# Clock-period penalty of many critical paths

## Statement and conventions

A core has $N$ near-critical paths. I write the delay of path $i$, with register overhead included and clock skew set to zero, as $D_i=m+sZ_i$. The $Z_i$ are independent standard Gaussians, so every path has mean $m$ and standard deviation $s>0$. The shortest clock period at which all these paths meet timing is

$$P_N=\max_i D_i=m+sM_N,\qquad M_N=\max_i Z_i .$$

Its distribution is taken over manufactured cores. I use

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\quad Q(x)=\int_x^\infty\varphi(t)\,dt,\quad \Phi=1-Q,\quad L=\ln N,\quad a=\sqrt{2L}.$$

Here $o(1)$ is a quantity that tends to zero as $N\to\infty$, and $\gamma$ is Euler's constant. The claim is that $M_N$, suitably centred and scaled, tends to the Gumbel law $P(G\le y)=\exp(-e^{-y})$, and that

$$\boxed{\;E[P_N]=m+s\sqrt{2\ln N}\,(1+o(1)),\qquad \sigma(P_N)=\frac{\pi s}{\sqrt{12\ln N}}\,(1+o(1))\;}$$

The first route works on the distribution function of the maximum. The second turns the delays into exponential variables and writes their maximum as a sum.

## Route A: the distribution function

**A1. The Gaussian tail.** For $x>0$ the factor $t/x$ exceeds 1 on $t>x$, so

$$Q(x)<\int_x^\infty\frac{t}{x}\,\varphi(t)\,dt=\frac{\varphi(x)}{x}.$$

Integration by parts gives the other side:

$$Q(x)=\frac{\varphi(x)}{x}-\int_x^\infty\frac{\varphi(t)}{t^2}\,dt>\frac{\varphi(x)}{x}-\frac{Q(x)}{x^2}.$$

Together these give $xQ(x)/\varphi(x)\to1$ as $x\to\infty$.

**A2. Centre and scale.** I choose

$$b=a-\frac{\ln L+\ln 4\pi}{2a},\qquad x=b+\frac{y}{a},$$

with $y$ fixed. Put $c=y-\tfrac12(\ln L+\ln4\pi)$, so that $x=a+c/a$. Then

$$\frac{x^2}{2}=L+c+\frac{c^2}{4L},\qquad \ln x=\tfrac12\ln(2L)+o(1).$$

The term $c^2/(4L)$ tends to zero because $c$ grows like $\ln L$. Hence

$$-\ln\frac{\varphi(x)}{x}=\frac{x^2}{2}+\tfrac12\ln2\pi+\ln x=L+y+o(1).$$

The constants cancel, since $-\tfrac12\ln4\pi+\tfrac12\ln2\pi+\tfrac12\ln2=0$. With A1 this yields $NQ(x)\to e^{-y}$.

**A3. The limit law.** Independence makes the distribution function a power:

$$P(M_N\le x)=[1-Q(x)]^N=\exp\{-NQ(x)+O(NQ(x)^2)\}\to\exp(-e^{-y}).$$

So $Y_N=a(M_N-b)$ converges in distribution to $G$.

**A4. From the law to its moments.** Convergence in distribution does not by itself carry the mean and variance along, so I bound both tails.

For $y\ge0$, the union bound and A1 give

$$P(Y_N>y)\le NQ(b+y/a)\le\frac{N\varphi(b)}{b}\,e^{-by/a}.$$

By A2 the prefactor tends to 1, and $b/a\to1$. For all sufficiently large $N$ the right side is therefore at most $2e^{-y/2}$.

For the lower tail, A1 says that $-(\ln Q)'=\varphi/Q>x$ for $x>0$. With $u=y/a$ and $0\le u\le b$, integration from $b-u$ to $b$ gives

$$Q(b-u)\ge Q(b)\,e^{bu-u^2/2}\ge Q(b)\,e^{bu/2}.$$

Since $NQ(b)\to1$, for all sufficiently large $N$

$$P(Y_N\le-y)\le e^{-NQ(b-u)}\le\exp\!\left(-\tfrac12e^{y/4}\right).$$

The range $y>ab$ corresponds to $M_N<0$. Substituting $y=a(b+v)$, its contribution to the second moment is

$$a^2\int_0^\infty2(b+v)\,Q(v)^N\,dv\le 2^{1-N}a^2\int_0^\infty2(b+v)\,Q(v)\,dv\to0,$$

because $Q(v)\le\tfrac12$ for $v\ge0$. The contribution to the first moment, $a\int_0^\infty Q(v)^N\,dv$, vanishes in the same way.

Now I use

$$E[Y_N]=\int_0^\infty[P(Y_N>y)-P(Y_N\le-y)]\,dy,$$

$$E[Y_N^2]=\int_0^\infty2y\,[P(Y_N>y)+P(Y_N\le-y)]\,dy.$$

The bounds are integrable, also after multiplication by $y$. Dominated convergence therefore takes both moments to those of $G$.

**A5. Gumbel moments.** Let $W=e^{-G}$. Then $P(W\ge w)=P(G\le-\ln w)=e^{-w}$, so $W$ is a unit exponential. For $t<1$,

$$E[e^{tG}]=E[W^{-t}]=\int_0^\infty w^{-t}e^{-w}\,dw=\Gamma(1-t).$$

The first two derivatives of $\ln\Gamma(1-t)$ at $t=0$ are $-\psi(1)=\gamma$ and $\psi'(1)=\pi^2/6$, where $\psi$ is the digamma function. These are the mean and variance of $G$. Undoing the scaling,

$$E[M_N]=b+\frac{\gamma+o(1)}{a},\qquad\sigma(M_N)=\frac{\pi}{\sqrt6\,a}\,(1+o(1)).$$

Since $b/a\to1$ and $\sqrt6\,a=\sqrt{12\ln N}$, multiplication by $s$ and addition of $m$ to the mean give the boxed result.

## Route B: a sum of exponential waiting times

**B1. Change of variable.** Define $\Lambda(z)=-\ln Q(z)$, which is continuous and strictly increasing from 0 to infinity, and let $g$ be its inverse. The variable $Q(Z_i)$ is uniform on $(0,1)$, so $E_i=\Lambda(Z_i)$ obeys

$$P(E_i>t)=P(Q(Z_i)<e^{-t})=e^{-t}.$$

An increasing map keeps the order of the paths. Thus $M_N=g(T_N)$ with $T_N=\max_iE_i$.

**B2. The maximum as a sum.** I read the $E_i$ as lifetimes of $N$ independent items, each failing at unit rate. While $k$ items survive, the next failure comes at total rate $k$. Since exponential lifetimes have no memory, the successive waits are independent. The last failure therefore occurs at a time distributed as

$$T_N=\sum_{k=1}^N\frac{\xi_k}{k},$$

where the $\xi_k$ are independent unit exponentials. This holds at every finite $N$. For $G_N=T_N-\ln N$,

$$E[G_N]=\sum_{k=1}^N\frac1k-\ln N\to\gamma,\qquad \operatorname{Var}G_N=\sum_{k=1}^N\frac1{k^2}\to\frac{\pi^2}{6}.$$

The characteristic function is

$$E[e^{i\theta G_N}]=N^{-i\theta}\prod_{k=1}^N\frac{k}{k-i\theta}\to\Gamma(1-i\theta)$$

by Euler's limit formula for the gamma function. If $W$ is a unit exponential, $-\ln W$ has the characteristic function $E[W^{-i\theta}]=\Gamma(1-i\theta)$ and the distribution function $P(W\ge e^{-y})=\exp(-e^{-y})$. By Lévy's continuity theorem $G_N$ tends to the Gumbel law.

**B3. The slope of the map.** Let $h=\Lambda'=\varphi/Q$. Moments of a Gaussian conditioned to exceed $z$ give all I need about $h$:

$$E[Z\mid Z>z]=h(z),\qquad E[Z^2\mid Z>z]=1+z\,h(z).$$

The conditional mean exceeds $z$, so $h>z$. The conditional variance is positive, so $1+zh-h^2>0$, or $h(h-z)<1$. Differentiating $\varphi/Q$ gives

$$h'=h(h-z),\qquad\text{hence}\qquad 0<h'<1.$$

For $z\ge0$ this means $z<h(z)\le z+h(0)$. Integration from 0, with $\Lambda(0)=\ln2$, gives

$$\ln2+\frac{z^2}{2}\le\Lambda(z)\le\ln2+\frac{z^2}{2}+h(0)\,z.$$

Therefore both $g(t)/\sqrt{2t}$ and $h(g(t))/\sqrt{2t}$ tend to 1 as $t\to\infty$.

**B4. Carrying the fluctuation back.** Put $z_N=g(L)$, which means $Q(z_N)=1/N$, and $\eta=h(z_N)$. The derivatives of the inverse map are

$$g'=\frac1h,\qquad g''=-\frac{h'}{h^3},$$

with $h$ and $h'$ taken at $g(t)$. A linear map would give $\eta(M_N-z_N)=G_N$. The difference is $\Delta=\eta(M_N-z_N)-G_N$, and I show that $E[\Delta^2]\to0$.

On the event $T_N\ge L/2$, Taylor's theorem, $h'<1$ and the growth of $h$ give

$$|\Delta|\le\frac{\eta\,G_N^2}{2\,[h(g(L/2))]^3}.$$

By B3 the factor in front of $G_N^2$ falls as $1/L$. The cumulants of $T_N$ of order $j$ are $(j-1)!\sum_{k=1}^N k^{-j}$, which stay bounded for $j=2,3,4$, and $E[G_N]$ is bounded too. So $E[G_N^4]$ is bounded, and this event's part of $E[\Delta^2]$ tends to zero.

The complementary event has probability

$$P(T_N<L/2)=(1-N^{-1/2})^N\le e^{-\sqrt N}.$$

Also $E[M_N^4]\le\sum_iE[Z_i^4]=3N$. Since $\eta$ and $z_N$ grow as $\sqrt{2L}$, $E[\Delta^4]$ is bounded by a power of $N$. The Cauchy–Schwarz inequality bounds this event's part of $E[\Delta^2]$ by $\sqrt{E[\Delta^4]\,e^{-\sqrt N}}$, which tends to zero.

So $\eta(M_N-z_N)$ inherits the limit law, mean and variance of $G_N$:

$$E[M_N]=z_N+\frac{\gamma+o(1)}{\eta},\qquad\sigma(M_N)=\frac{\pi/\sqrt6+o(1)}{\eta}.$$

By B3, $z_N/\sqrt{2\ln N}\to1$ and $\eta/\sqrt{2\ln N}\to1$. The boxed result follows again.

The sum also shows where the two trends come from. The mean of $T_N$ grows as $\ln N$ while its variance settles at a constant. The map $g$ has slope $1/h$, which falls as $T_N$ grows, so a fluctuation of fixed size in $T_N$ becomes a smaller fluctuation in delay.

## The core with 1000 near-critical paths

For a model core I take an assumed mean path delay $m=$ 500 ps and an assumed standard deviation $s=$ 15 ps. With $N=$ 1000, the leading formulas give a penalty $s\sqrt{2\ln N}=$ 55.8 ps, a mean period of 556 ps and a standard deviation of 5.18 ps.

To check them at finite $N$, I integrate numerically with the density of $M_N$,

$$p_N(z)=N\varphi(z)\,\Phi(z)^{N-1}.$$

This gives a mean period of 549 ps and a standard deviation of 5.27 ps. The leading mean is thus too high by 7.13 ps. Keeping the centre and the Gumbel mean from Route A, $m+s(b+\gamma/a)$, gives 549 ps, which is closer to the integrated value.

In units of $s$, the same calculation for three path counts gives:

| $N$ | $\sqrt{2\ln N}$ | integrated $E[M_N]$ | $\pi/\sqrt{12\ln N}$ | integrated $\sigma(M_N)$ |
|---|---|---|---|---|
| 100 | 3.03 | 2.51 | 0.423 | 0.429 |
| 1000 | 3.72 | 3.24 | 0.345 | 0.351 |
| 10000 | 4.29 | 3.85 | 0.299 | 0.304 |

Down the table the integrated mean rises and the integrated standard deviation falls. More independent critical paths slow the core and narrow its distribution. Both changes are slow: at leading order, replacing $N$ by $N^2$ multiplies the penalty by $\sqrt2$ and divides the spread by $\sqrt2$.

Compared with a single path, the three path counts of the table move the distribution function of the period to longer periods and make it rise more steeply. The curves show $P(P_N\le\tau)=\Phi((\tau-m)/s)^N$, the fraction of cores that meet timing at a clock period $\tau$, with $m=$ 500 ps and $s=$ 15 ps held fixed. Each further factor of ten in $N$ moves the curve by less than the one before.

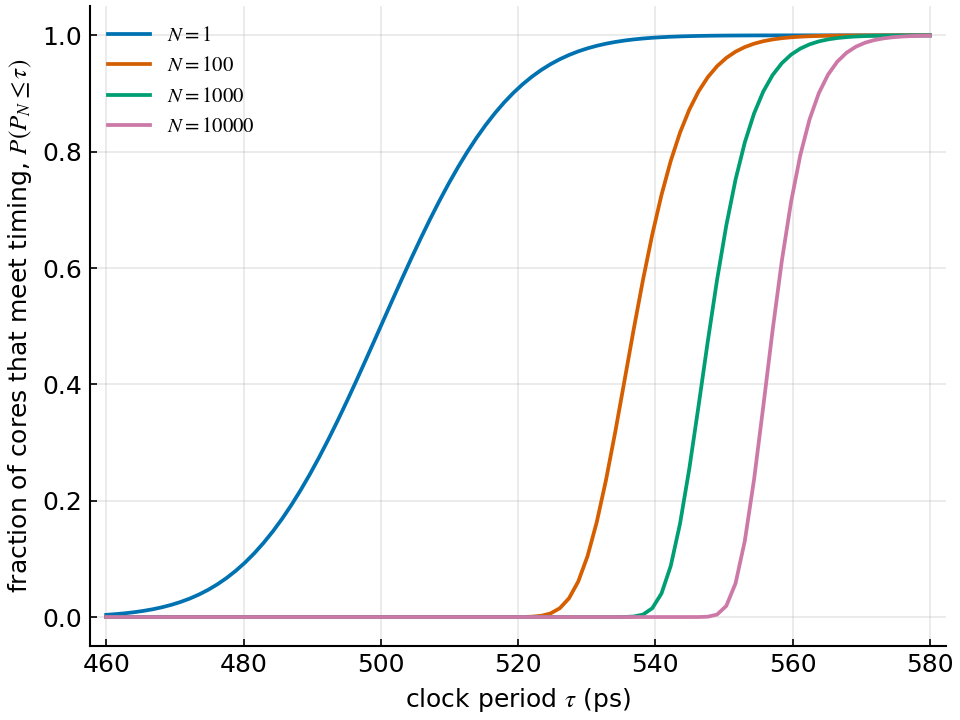

## What each route assumes

**Both routes.** The path delays are independent and Gaussian, with one common $m$ and one common $s$. The boxed formulas are limits for $N\to\infty$ at fixed $m$ and $s$.

Independence carries the narrowing. Suppose all paths also share a random delay $C$, independent of the $Z_i$ and with finite variance. Then the period is $C+m+sM_N$, and

$$\operatorname{Var}(C+P_N)=\operatorname{Var}C+s^2\operatorname{Var}M_N.$$

More paths shrink the second term towards zero and leave the first untouched. The standard deviation of the period then tends to that of $C$.

**Route A.** Independence enters through the product $\Phi^N$. The Gaussian shape enters through the tail ratio $\varphi(x)/x$, which fixes $b$ and $a$. The passage to the mean and variance rests on the integrable tail bounds of A4.

**Route B.** Independence enters through the waiting times of B2. The sum itself needs a continuous delay distribution but no Gaussian shape. That shape enters through the slope $h$ and the bound $0<h'<1$. The passage to the mean and variance rests on the bounded fourth moment of $G_N$ and the finite fourth moment of a path delay.